Fault coverage needed for known-good die

1. Statement

Terms. A die is good if it carries no fault. The die yield Y, with 0 < Y < 1, is the probability that an untested die is good. A test rejects every die that carries a fault it detects and passes every other die. Its fault coverage T, with 0 ≤ T ≤ 1, is defined in the two fault models below. A passed die is called a known-good die, and a passed die that carries a fault is an escape. The probability of passing is Yp. The probability that a passed die is good is Q, and 1 − Q is the defect level. The module yield M is the probability that an assembled module works, and Ym > 0 is its target. Logarithms are natural.

Assembly premises.

P1. A module takes n passed dies of the same kind, whose fault states are independent of one another.

P2. Each die is attached successfully with probability ya, where 0 < ya ≤ 1, independently of the other attachments and of all faults.

P3. The module works if all n dies are good and all n attachments succeed, and it fails otherwise. There are no spares and no rework.

Fault models. Either of the following is taken to hold for a die.

List model. The die has a finite list of possible faults, which occur independently and with equal probability. The test detects a fixed part of the list, and T is the fraction of the list in that part.

Poisson model. The die carries a Poisson-distributed number of defects, each of which makes it faulty. The test detects each defect independently with probability T.

Result. Under P1 to P3 and either fault model, Q = Y^(1−T), and the module yield is

M = ya^n · Y^(n(1−T)).  (1)

The target is met, M ≥ Ym, if and only if

T ≥ T* = 1 − (ln Ym − n ln ya)/(n ln Y).  (2)

A coverage that meets the target exists if and only if

ya^n ≥ Ym.  (3)

There are three cases. For Ym > ya^n, T* exceeds 1 and no test suffices. For (ya·Y)^n < Ym ≤ ya^n, T* lies in the interval 0 < T* ≤ 1 and is the required coverage. For Ym ≤ (ya·Y)^n, T* is zero or negative and untested dies meet the target.

Budget form. Put λ = −ln Y, a = −ln ya and B = −ln Ym. Condition (2) then reads

n[(1 − T)λ + a] ≤ B,  so that  1 − T* = (B/n − a)/λ.  (4)

The target grants a budget B. Each die spends a on its attachment and (1 − T)λ on escapes. For ya < 1, the number of dies that can meet the target is at most B/a. When (3) holds, the largest permitted defect level is 1 − q, where q = Y^(1−T*) = Ym^(1/n)/ya.

Further parts. Let the n dies be memory dies that share a silicon interposer with one GPU die. The GPU die has yield Yg, coverage Tg and attach yield yg, and the interposer is good with probability Yi. Both parts are needed, and both are independent of each other and of the memory dies and their attachments. Equation (1) with n = 1 applies to the GPU die, so the two parts multiply the module yield by

Yr = Yi · yg · Yg^(1−Tg).  (5)

The condition Yr·M ≥ Ym is the same as M ≥ Ym/Yr. Equations (2) to (4) therefore hold for the memory dies with Ym replaced by the effective target Ye = Ym/Yr.

2. Example: a GPU with memory dies on an interposer

Take n = 8 memory dies and a target of Ym = 0.95 for the whole module. The following values are assumed parameters of a model module, and the results are those of this model. The memory dies have Y = 0.8 and ya = 0.998. The GPU die has Yg = 0.6, Tg = 0.99 and yg = 0.995. The interposer has Yi = 0.99.

Equation (5) gives Yr = 0.9800, so Ye = 0.9694. The memory attachments all succeed with probability ya^n = 0.9841. This exceeds Ye, so the target is feasible, and (2) gives

T* = 0.99154.

The whole budget is −ln Ym = 0.0513. The GPU die and the interposer spend 0.0202 of it and the memory attachments spend 0.0160, which leaves 0.0151 for memory escapes. With untested memory dies the whole module has a yield of 0.162. With a memory coverage of 0.97 it has a yield of 0.914, still below the target.

The table varies the number of memory dies with all other parameters fixed. The ceiling Yr·ya^n is the yield of the whole module at T = 1.

n | ceiling | T* | permitted defect level
4 | 0.9722 | 0.97410 | 0.00576
8 | 0.9645 | 0.99154 | 0.00189
12 | 0.9568 | 0.99735 | 0.00059
16 | 0.9491 | 1.00025 | target not feasible

With 16 dies the ceiling lies below the target and T* exceeds 1. The largest feasible number of memory dies is 15.

The yield Yr·M of the whole module is plotted against the memory coverage T for the four values of n in the table, with Y = 0.8, ya = 0.998 and Yr = 0.9800 held fixed. More dies make the curve steeper and lower its ceiling at T = 1, so the crossing of the target Ym = 0.95 moves from T* = 0.97410 for 4 dies to 0.99735 for 12. The curve for 16 dies ends at 0.9491, just below the target.

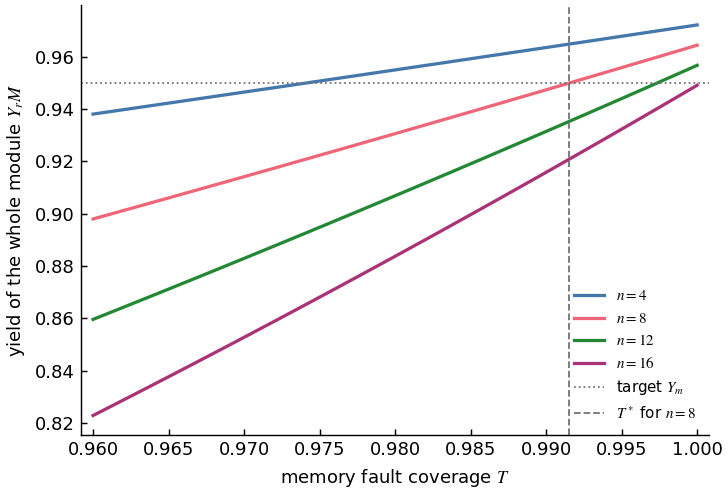

The two tests draw on the same budget. With λg = −ln Yg, the sum n(1 − T*)λ + (1 − Tg)λg is fixed by the target, so dT*/dTg = −λg/(nλ). For 8 memory dies, a gain in GPU coverage lowers the required memory coverage by 0.286 times that gain.

3. First derivation: counting over a finite fault list

Step 1: the die yield. Let the list hold N faults, each present with probability p, where 0 < p < 1. A specified pattern of k present faults and N − k absent ones has probability p^k (1 − p)^(N−k). The good die is the single pattern with k = 0, so

Y = (1 − p)^N.  (6)

Step 2: the passing patterns. Let the test cover m faults and leave u = N − m uncovered, so that T = m/N and 1 − T = u/N. A die passes when all the faults it carries lie among the u uncovered ones. The number of such patterns with k faults is the binomial coefficient C(u, k). The patterns are mutually exclusive, so their probabilities add. With the sums running from k = 0 to u,

Yp = Σ C(u, k) p^k (1 − p)^(N−k) = (1 − p)^m Σ C(u, k) p^k (1 − p)^(u−k).

By the binomial theorem the last sum is [p + (1 − p)]^u = 1. Together with (6) this gives

Yp = (1 − p)^m = Y^(m/N) = Y^T.  (7)

Step 3: the quality of a passed die. Every good die passes, so the probability that a die is both good and passed is Y. Dividing by the probability of passing,

Q = Y/Yp = (1 − p)^u = Y^(1−T).  (8)

Thus Q is the probability that all u uncovered faults are absent. The terms with k ≥ 1 in Step 2 are the escapes, and they make up the fraction 1 − Q of the passed dies.

Step 4: the module. In n passed dies all covered faults are known to be absent. There remain n·u uncovered faults and n attachments, which are mutually independent by the list model, P1 and P2. By P3 the module works in just one pattern of these, the one with every fault absent and every attachment sound. Its probability is

M = ya^n (1 − p)^(nu).  (9)

Since (1 − p)^u = Y^(1−T), this is (1).

Step 5: the number of faults that may stay uncovered. The logarithm is increasing, so M ≥ Ym is equivalent to

n·u·ln(1 − p) ≥ ln Ym − n ln ya.

The factor n ln(1 − p) is negative, and dividing by it reverses the inequality:

u ≤ (ln Ym − n ln ya)/(n ln(1 − p)).  (10)

Divide both sides by N and use u/N = 1 − T and N ln(1 − p) = ln Y. The outcome is

1 − T ≤ (ln Ym − n ln ya)/(n ln Y),

which is (2).

Step 6: feasibility. The number u cannot be negative, so (10) has a solution if and only if its right side is at least zero; u = 0 is then a solution. The denominator is negative, so the condition is ln Ym − n ln ya ≤ 0, which is (3). At the other end, the choice u = N, meaning no test, satisfies (10) if and only if ln Ym − n ln ya ≤ n ln Y, that is, Ym ≤ (ya·Y)^n. This establishes the three cases.

In this model the coverage moves in steps of 1/N. For 0 ≤ T* ≤ 1 the largest permitted u is the integer part of N(1 − T*). With an assumed list of N = 10000 faults per memory die, the example permits 84 uncovered faults, and one more takes the module below its target.

4. Second derivation: generating functions of the defect count

This route uses no fault list. It finds the whole distribution of the number of flaws in a module and reads the yield from it. For a random count k, the generating function is G(z) = E[z^k], where E denotes the mean and 0 ≤ z ≤ 1. The value G(0) is the probability of a zero count. The generating function of a sum of independent counts is the product of their generating functions.

Step 1: the defects on a die. Let defects fall with mean density ρ, with independent counts in disjoint areas. A small area δA holds one defect with probability ρ δA and none with probability 1 − ρ δA, up to terms that vanish faster than δA. Adding δA to an area A multiplies the generating function by 1 − ρ δA (1 − z), to the same order. In the limit δA → 0,

∂G/∂A = −ρ(1 − z)G,  with G = 1 at A = 0.

For a die of area A the solution is G(z) = exp[−ρA(1 − z)]. The die yield is Y = G(0) = exp(−ρA), so ρA equals λ = −ln Y, and

G(z) = exp[−λ(1 − z)].  (11)

The coefficient of z^k is e^(−λ) λ^k/k!, which is the distribution of the Poisson model.

Step 2: the action of the test. Mark a detected defect with the variable x and a missed defect with the variable z. One defect contributes the factor Tx + (1 − T)z. Detections are independent, so k defects contribute the kth power of this factor. Averaging over k gives the joint generating function of the detected number k₁ and the missed number k₂:

E[x^k₁ z^k₂] = G(Tx + (1 − T)z).  (12)

Step 3: selection of the passed dies. A die passes when k₁ = 0, and setting x = 0 in (12) retains just those terms. Setting z = 1 as well sums over the missed defects and gives Yp = G(1 − T). The generating function of the number of defects in a passed die is therefore

H(z) = G((1 − T)z)/G(1 − T).  (13)

Insert (11). The exponent of the numerator is −λ + λ(1 − T)z and that of the denominator is −λT. Their difference is −λ(1 − T)(1 − z), so

H(z) = exp[−λ(1 − T)(1 − z)].  (14)

The defects in a passed die are again Poisson-distributed, with the mean reduced from λ to λ(1 − T). In particular Q = H(0) = Y^(1−T).

Step 4: the flaws in a module. Call a missed defect or a failed attachment a flaw. One attachment contributes no flaw with probability ya and one flaw otherwise, so its generating function is ya + (1 − ya)z. By P1 and P2 the total number of flaws has the generating function

K(z) = [ya + (1 − ya)z]^n · exp[−ν(1 − z)],  with ν = nλ(1 − T).  (15)

Here ν is the mean number of missed defects per module. By P3 the module works when the number of flaws is zero, so

M = K(0) = ya^n e^(−ν).

Since e^(−λ) = Y, this is (1).

Step 5: the crossing of the target. The logarithm of the yield,

ln M = n ln ya − nλ(1 − T),

is a straight line in T with positive slope nλ. It rises from n ln(ya·Y) at T = 0 to n ln ya at T = 1. Extended to all real T, it crosses the level ln Ym once, where ν has the value

ν* = n ln ya − ln Ym.  (16)

The crossing is at T = 1 − ν*/(nλ), and with λ = −ln Y this is the T* of (2). Because the slope is positive, the target is met at and above the crossing and missed below it. The crossing lies at or below T = 1 if and only if ν* ≥ 0, which is (3). It lies at or below T = 0 if and only if ν* ≥ nλ, which is Ym ≤ (ya·Y)^n. The three cases follow again.

Equation (16) shows that the permitted mean number of missed defects per module does not depend on the die yield. The die yield enters T* through the number nλ of defects that n untested dies carry on average. In the example, with Ye as the target, the test has to bring this mean down from 1.79 to 0.0151.

5. What each route assumes

In this section the general formulas are written with Ym, and the numbers for the example use Ye in its place.

Premises common to both routes

Both routes use P1 to P3, which together give M = (ya·Q)^n. Since Q ≤ 1, condition (3) is necessary whatever the fault model. The fault model supplies the relation between Q and T.

Both routes take the test to pass every good die. This premise can be weakened. Suppose that each die that would pass is discarded with a fixed probability below 1, independently of its faults. The probability of being good and passed and the probability of passing are then multiplied by the same factor. Their ratio Q is unchanged, and so are (1) to (3).

Premise P1 is what turns the probability of n good dies into Q^n. Drop it, but keep P2, P3 and the value Q = Y^(1−T) for each die. The probability that at least one die is faulty is at most the sum of the single probabilities, n(1 − Q), so M ≥ ya^n [1 − n(1 − Q)]. When (3) holds, the target is therefore met under any dependence between the dies if

T ≥ 1 − ln[1 − (1 − Ym/ya^n)/n]/ln Y.  (17)

In the example this sufficient coverage is 0.99159, against T* = 0.99154 for independent dies.

Premises of the counting route

The first route assumes that the faults are independent, that they are equally probable, and that the list contains every fault that lowers Y. Detection is deterministic: a given fault is either covered or not. The route takes no limit, so it holds for any N and any p between 0 and 1.

Equal probability can be dropped if coverage is redefined. Give fault i the probability pᵢ and the weight wᵢ = −ln(1 − pᵢ). By independence, Y = exp(−W), where W is the sum of all weights. Likewise Yp = exp(−Wc), where Wc is the sum over the covered faults. With the weighted coverage

T = Wc/W,  (18)

the relation Yp = Y^T holds again, and (1) to (3) follow as before.

For unequal weights the fraction c of faults covered by count cannot in general stand for T. Let each uncovered fault have r times the weight of each covered one. Then (18) gives T = c/[c + r(1 − c)], which increases with c. For 0 ≤ T* ≤ 1, condition (2) becomes

c ≥ rT*/(1 − T* + rT*).  (19)

With an assumed ratio r = 3, the example needs c ≥ 0.99716. A test whose coverage by count merely equals T* gives the whole module a yield of 0.922, below the target.

Completeness of the list enters through W. Let independent faults outside the list, which the test does not detect, carry a share f of the total weight. A weighted coverage TL of the list then corresponds to T = (1 − f)TL. Even TL = 1 meets the target if and only if f ≤ 1 − T*. In the example the unlisted share may be at most 0.00846.

Premises of the generating-function route

The second route assumes that every defect makes the die faulty, that the defect count is Poisson-distributed with the same mean for every die, and that defects are detected independently with one probability T. It needs no list, and T may take any value from 0 to 1.

Equations (12) and (13) use independent detection but not the Poisson form. For any distribution of the defect count they give

Q = G(0)/G(1 − T) = Y/G(1 − T).  (20)

If Q = Y^(1−T) is to hold for every T, then (20) requires G(s) = Y^(1−s) for all s from 0 to 1. This is (11), and the values of a power series on an interval fix its coefficients. Under independent detection, therefore, (1) holds at every coverage if and only if the count is Poisson-distributed.

To describe clustering, let the Poisson mean be a random variable Λ, drawn independently for each die. Then Y = E[e^(−Λ)] and Yp = E[e^(−ΛT)]. For 0 ≤ T ≤ 1 the Tth power is a concave function, so Jensen's inequality gives

Yp = E[(e^(−Λ))^T] ≤ (E[e^(−Λ)])^T = Y^T.

Hence Q ≥ Y^(1−T). At a given die yield, (2) remains a sufficient condition for clustering of this kind. Condition (3) remains the feasibility condition, because Q = 1 at T = 1.

For a definite case put Λ = θv, where v > 0 has the gamma density v^(α−1) e^(−v)/Γ(α) with shape parameter α > 0. Integrating e^(−θvT) against this density gives Yp = (1 + θT)^(−α). At T = 1 this equals Y, which fixes θ = Y^(−1/α) − 1. Thus Q = Y(1 + θT)^α, and the requirement Q ≥ q, with q = Ym^(1/n)/ya, becomes

T ≥ [(q/Y)^(1/α) − 1]/[Y^(−1/α) − 1].  (21)

With an assumed α = 2, the example needs a coverage of 0.99106, below the Poisson value 0.99154. As α → ∞, the right side of (21) tends to ln(q/Y)/(−ln Y) = 1 − ln q/ln Y, which is T*.

Why the two routes agree

The first route counts faults, whose number is at most N, and the second counts defects, whose number is unbounded. To connect them, take the Poisson model with λ = W and assign each defect independently to fault i with probability wᵢ/λ. Call a fault present when at least one defect is assigned to it. Marking the defects of fault i with zᵢ, as in (12), gives the joint generating function

G(Σ wᵢzᵢ/λ) = Π exp[−wᵢ(1 − zᵢ)].

The product form shows that the faults are independent, and fault i is present with probability 1 − exp(−wᵢ) = pᵢ. A defect is assigned to a covered fault with probability Wc/W. The detection probability of the second route is then the weighted coverage (18) of the first, and both routes require the same T*.